## Appendix A. The Loschmidt echo after a sudden quench

### A.1 Premises and spectral representation

A system is prepared in a normalised eigenstate $\psi$ of a Hamiltonian $H_0$. At $t=0$ the Hamiltonian is replaced by $H_1$. The premises are:

1. The replacement is instantaneous and leaves the state unchanged, so that $\psi$ is the initial state for the evolution under $H_1$.
2. $H_1$ is self-adjoint and independent of time. Its spectrum may have discrete and continuous parts.
3. $\psi$ lies in the domain of $H_1$, so that $\|H_1\psi\|$ is finite.

The Loschmidt echo is the squared overlap of the states evolved with $H_0$ and with $H_1$. Evolution with $H_0$ multiplies $\psi$ by a phase, so

$$L(t)=\left|\langle\psi|e^{-iH_1t/\hbar}|\psi\rangle\right|^2 .\tag{A1}$$

By the spectral theorem, $\psi$ defines a probability measure $\mu$ on the energy axis such that $\langle\psi|f(H_1)|\psi\rangle=\int f(E)\,d\mu(E)$. Premise 3 makes its mean and variance finite:

$$\bar E=\int E\,d\mu(E),\qquad (\Delta E)^2=\int(E-\bar E)^2\,d\mu(E)=\|K\psi\|^2,\tag{A2}$$

where $K=H_1-\bar E$. If $\Delta E=0$, then $\psi$ is an eigenstate of $H_1$ and $L=1$ at all times. We take $\Delta E>0$ and define $\tau=\hbar/\Delta E$.

The amplitude in (A1) is $\int e^{-iEt/\hbar}d\mu(E)$. Multiplying it by its complex conjugate gives a double integral of $e^{-i\omega t}$, with $\omega=(E-E')/\hbar$. The imaginary part is odd under the exchange of $E$ and $E'$ and integrates to zero, leaving

$$L(t)=\iint\cos(\omega t)\,d\mu(E)\,d\mu(E').\tag{A3}$$

Thus $L$ is even in $t$, and $L(0)=1$.

### A.2 Short-time law

Write $E-E'=(E-\bar E)-(E'-\bar E)$ and square. The cross term integrates to zero, and each square contributes one variance:

$$\iint\omega^2\,d\mu\,d\mu=\frac{2(\Delta E)^2}{\hbar^2}=\frac{2}{\tau^2}.\tag{A4}$$

From (A3),

$$\frac{1-L(t)}{t^2}=\iint\frac{1-\cos\omega t}{t^2}\,d\mu\,d\mu .$$

The integrand lies between $0$ and $\omega^2/2$, and tends to $\omega^2/2$ as $t\to0$. By (A4) this upper bound is integrable, so the dominated convergence theorem gives the limit $1/\tau^2$. Hence

$$\boxed{L(t)=1-\left(\frac{\Delta E\,t}{\hbar}\right)^2+o(t^2).}\tag{A5}$$

The order of the remainder depends on the fourth moment of $\mu$. The remainder is

$$\rho(t)=L(t)-1+\frac{t^2}{\tau^2}=\iint\left(\cos\omega t-1+\frac{\omega^2t^2}{2}\right)d\mu\,d\mu ,$$

and its integrand lies between $0$ and $\omega^4t^4/24$. If $\int E^4d\mu$ is finite, so is $\iint\omega^4\,d\mu\,d\mu$, and $\rho=O(t^4)$. If the fourth moment is infinite, the double integral of $\omega^4$ is infinite too. The integrand of $\rho/t^4$ is non-negative and tends to $\omega^4/24$, so Fatou's lemma then gives $\rho(t)/t^4\to\infty$ as $t\to0$.

### A.3 Mandelstam–Tamm bound

Define

$$\phi(t)=e^{-iKt/\hbar}\psi,\qquad A(t)=\langle\psi|\phi(t)\rangle .$$

The shift of the Hamiltonian by $\bar E$ changes the amplitude by a phase, so $L=|A|^2$. By premise 3, $A$ is differentiable, with

$$\dot A=-\frac{i}{\hbar}\langle K\psi|\phi\rangle .$$

Decompose $\phi=A\psi+\chi$, where $\chi$ is orthogonal to $\psi$. Since $\phi$ is normalised, $\|\chi\|^2=1-L$. The vector $K\psi$ has norm $\Delta E$ and is orthogonal to $\psi$, because $\langle\psi|K|\psi\rangle=0$. Therefore $\langle K\psi|\phi\rangle=\langle K\psi|\chi\rangle$, and the Cauchy–Schwarz inequality gives $|\dot A|\le\sqrt{1-L}/\tau$. With $\dot L=2\,\mathrm{Re}(A^*\dot A)$ it follows that

$$|\dot L|\le\frac{2}{\tau}\sqrt{L(1-L)}.\tag{A6}$$

Introduce the continuous angle $\theta(t)\in[0,\pi/2]$ by $L=\cos^2\theta$, so that $\theta(0)=0$. Wherever $0<\theta<\pi/2$, the angle is differentiable and

$$\dot L=-2\sin\theta\cos\theta\;\dot\theta=-2\sqrt{L(1-L)}\;\dot\theta .$$

There (A6) reduces to $|\dot\theta|\le1/\tau$.

To integrate this inequality, fix $t>0$ with $\theta(t)>0$. Let $t_2\le t$ be the first positive time at which the angle takes the value $\theta(t)$, and let $t_1\ge0$ be its last zero before $t_2$. Between these times $0<\theta<\pi/2$, so the mean value theorem applies:

$$\theta(t)=\theta(t_2)-\theta(t_1)\le\frac{t_2-t_1}{\tau}\le\frac{t}{\tau}.$$

The inequality $\theta(t)\le t/\tau$ also holds if $\theta(t)=0$. Since $\cos^2$ decreases on $[0,\pi/2]$ and $L$ is even,

$$\boxed{L(t)\ge\cos^2\left(\frac{\Delta E\,t}{\hbar}\right)\quad\text{for}\quad|t|\le t_{\rm MT}=\frac{\pi\hbar}{2\Delta E}.}\tag{A7}$$

In particular, the state cannot become orthogonal to $\psi$ before $t_{\rm MT}$.

The bound is attained. Two levels at $\bar E\pm\Delta E$, each of weight $1/2$, give $A=\cos(t/\tau)$ and hence equality in (A7).

The restriction on $t$ cannot be dropped. Take weight $1/2$ at $\bar E$ and weight $1/4$ at each of $\bar E\pm\sqrt2\,\Delta E$. The variance is again $(\Delta E)^2$, and

$$A=\tfrac12+\tfrac12\cos\frac{\sqrt2\,t}{\tau}=\cos^2\frac{t}{\sqrt2\,\tau}.$$

The echo vanishes at $t=\pi\tau/\sqrt2>t_{\rm MT}$, where $\cos^2(t/\tau)$ is positive.

### A.4 Long-time average

This step uses premises 1 and 2 and does not require a finite variance. The integrand of (A3) is bounded, so Fubini's theorem allows the time integral to be taken first:

$$\frac1T\int_0^TL(t)\,dt=\iint\frac{\sin\omega T}{\omega T}\,d\mu\,d\mu ,\tag{A8}$$

where the quotient is read as $1$ at $\omega=0$. Its modulus is at most $1$. As $T\to\infty$ it tends to $0$ for $E\ne E'$ and remains $1$ for $E=E'$. By dominated convergence, the limit $\bar L$ of (A8) is the weight of the diagonal $E=E'$:

$$\bar L=\int\mu(\{E\})\,d\mu(E).$$

A single energy carries zero weight unless it is an eigenvalue of $H_1$. A distinct eigenvalue $E_n$ with eigenprojector $P_n$ carries the weight $w_n=\|P_n\psi\|^2$. Consequently

$$\boxed{\bar L=\sum_nw_n^2 .}\tag{A9}$$

The continuous part of $\mu$, of total weight $1-\sum_nw_n$, contributes nothing to $\bar L$.

If the eigenvalues are non-degenerate, with normalised eigenvectors $|n\rangle$ and $c_n=\langle n|\psi\rangle$, then $w_n=|c_n|^2$ and

$$\boxed{\bar L=\sum_n|c_n|^4 .}\tag{A10}$$

For a degenerate level with orthonormal basis $|n,\nu\rangle$, the weight in (A9) is $w_n=\sum_\nu|\langle n,\nu|\psi\rangle|^2$: the probabilities are added within the level before squaring.

### A.5 Hydrogen-like 1s state after a change of charge

Consider an electron bound to a donor in a model semiconductor with one isotropic parabolic band of mass $m^*$ and a constant relative permittivity $\varepsilon_r$. Spin is omitted. The donor core is a fixed point charge $Zq$, where $q$ is the elementary charge. Lengths and energies are measured in the units

$$a^*=\frac{4\pi\varepsilon_0\varepsilon_r\hbar^2}{m^*q^2},\qquad E^*=\frac{\hbar^2}{m^*a^{*2}} .$$

The quench changes $Z>0$ to a different value $Z'>0$:

$$H_0=-\tfrac12\nabla^2-\frac Zr,\qquad H_1=H_0-\frac{Z'-Z}{r}.$$

By Kato's theorem both operators are self-adjoint on the domain of the Laplacian, so premises 2 and 3 hold for any eigenstate of $H_0$. The initial state is $\psi=2Z^{3/2}e^{-Zr}Y_{00}$, with energy $-Z^2/2$ under $H_0$.

**Energy spread.** Acting with $H_1$ gives

$$H_1\psi=\left(-\frac{Z^2}{2}-\frac{Z'-Z}{r}\right)\psi .\tag{A11}$$

The required moments are

$$\langle r^{-1}\rangle=4Z^3\int_0^\infty re^{-2Zr}dr=Z,\qquad\langle r^{-2}\rangle=4Z^3\int_0^\infty e^{-2Zr}dr=2Z^2 .$$

The variance of $1/r$ is therefore $Z^2$. With units restored,

$$\bar E=\left(\frac{Z^2}{2}-ZZ'\right)E^*,\qquad\Delta E=Z\,|Z'-Z|\,E^* .\tag{A12}$$

The function (A11) has a $1/r$ singularity. The radial integrand $r^2|\nabla(H_1\psi)|^2$ therefore grows as $r^{-2}$ at the origin and is not integrable. Functions in the domain of the Laplacian have square-integrable gradients, so $H_1\psi$ lies outside the domain of $H_1$, which is equivalent to an infinite fourth moment of $\mu$. For this quench the remainder in (A5) is $o(t^2)$ but not $O(t^4)$.

**Level weights.** The eigenvalues of $H_1$ are $E_n=-Z'^2/(2n^2)$, with $n=1,2,\dots$ They are $n^2$-fold degenerate, but $\psi$ is orthogonal to every state of non-zero angular momentum. Each level thus contributes through its single s state, and (A10) applies with $c_n$ the overlap with that state. Its radial function is

$$R_{n0}=2Z'^{3/2}n^{-5/2}e^{-Z'r/n}\,\mathcal L_{n-1}^{1}(2Z'r/n),$$

where the associated Laguerre polynomial is

$$\mathcal L_{n-1}^1(x)=\sum_{k=0}^{n-1}\binom{n}{k+1}\frac{(-x)^k}{k!}.$$

Termwise integration and the binomial theorem give, for $s>0$,

$$\int_0^\infty re^{-sr}\mathcal L_{n-1}^1(br)\,dr=\frac{n(s-b)^{n-1}}{s^{n+1}} .$$

Applying $-\partial/\partial s$ supplies a second factor of $r$:

$$\int_0^\infty r^2e^{-sr}\mathcal L_{n-1}^1(br)\,dr=\frac{n\,[2s-(n+1)b]\,(s-b)^{n-2}}{s^{n+2}} .$$

In the overlap $c_n=2Z^{3/2}\int_0^\infty r^2e^{-Zr}R_{n0}\,dr$ we have $s=Z+Z'/n$ and $b=2Z'/n$. The square bracket becomes $2(Z-Z')$, and

$$c_n=8(ZZ')^{3/2}\,n^{5/2}\,(Z-Z')\,\frac{(nZ-Z')^{n-2}}{(nZ+Z')^{n+2}},\tag{A13}$$

with the convention $0^0=1$.

### A.6 Numerical illustration

Let the core charge number change from $Z=$ 1 to $Z'=$ 2. Assume a model band mass of 0.3 electron masses and an assumed relative permittivity of 12; the dimensional results below belong to this model. The units are $a^*=$ 2.12 nm and $E^*=$ 56.7 meV.

Equation (A12) gives $\bar E=$ −85.0 meV, measured from the band edge, and $\Delta E=$ 56.7 meV. The echo starts as $1-(t/\tau)^2$ with $\tau=$ 11.6 fs. The bound (A7) holds up to $t_{\rm MT}=$ 18.2 fs. At $t=$ 5 fs, for example, it guarantees $L\ge$ 0.826.

For these charges (A13) gives

$$w_n=\frac{512\,n^5\,(n-2)^{2n-4}}{(n+2)^{2n+4}} .$$

| $n$ | $w_n$ | $w_n^2$ |
|---|---|---|
| 1 | 0.702 | 0.493 |
| 2 | 0.250 | 0.0625 |
| 3 | 0.0127 | 1.62 × 10⁻⁴ |
| 4 | 0.00385 | 1.49 × 10⁻⁵ |

To bound the error of stopping the sums at $n=N>2$, write for $n>N$

$$w_n=\frac{512}{n^3(1-4/n^2)^4}\left(\frac{n-2}{n+2}\right)^{2n}\le\frac{C}{n^3},\qquad C=\frac{512\,e^{-8}}{(1-4/N^2)^4},$$

where $\ln[(n+2)/(n-2)]\ge4/n$ was used. Comparison with an integral bounds the omitted parts of $\sum w_n$ and $\sum w_n^2$ by $C/(2N^2)$ and $C^2/(5N^5)$. For $N=$ 40 these bounds are 5.4 × 10⁻⁵ and 5.9 × 10⁻¹¹.

The bound states then hold a total weight of 0.974, and the electron is released into the band with probability 0.026. Because $w_1>1/2$, the triangle inequality applied to the spectral integral gives $|A|\ge w_1-(1-w_1)>0$. The echo therefore stays at or above $(2w_1-1)^2=$ 0.164 at all times, and the state never becomes orthogonal to $\psi$. Its long-time average, from (A10), is $\bar L=$ 0.556.

The echo $L(t)$ for $Z=$ 1 and $Z'=$ 2, evaluated numerically from the bound levels up to $N=$ 40 and the band states, is plotted together with the bound (A7), which is continued as zero beyond $t_{\rm MT}$. It leaves $L=1$ along that bound but then falls more slowly, and turns back above the floor $(2w_1-1)^2$. Because the two lowest levels hold most of the weight, it oscillates about $\bar L$ with a period close to $2\pi\hbar/(E_2-E_1)=$ 48.6 fs.

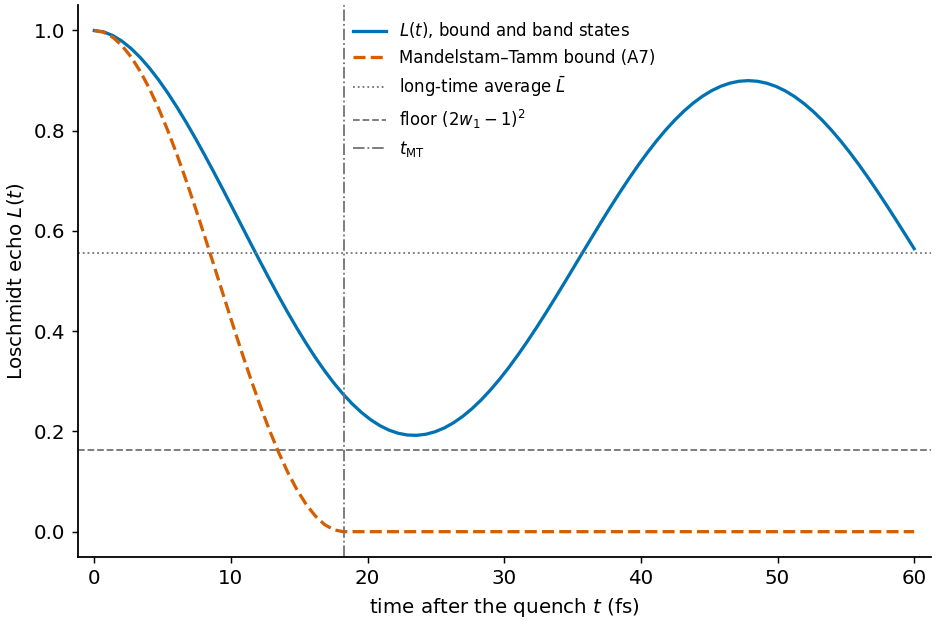

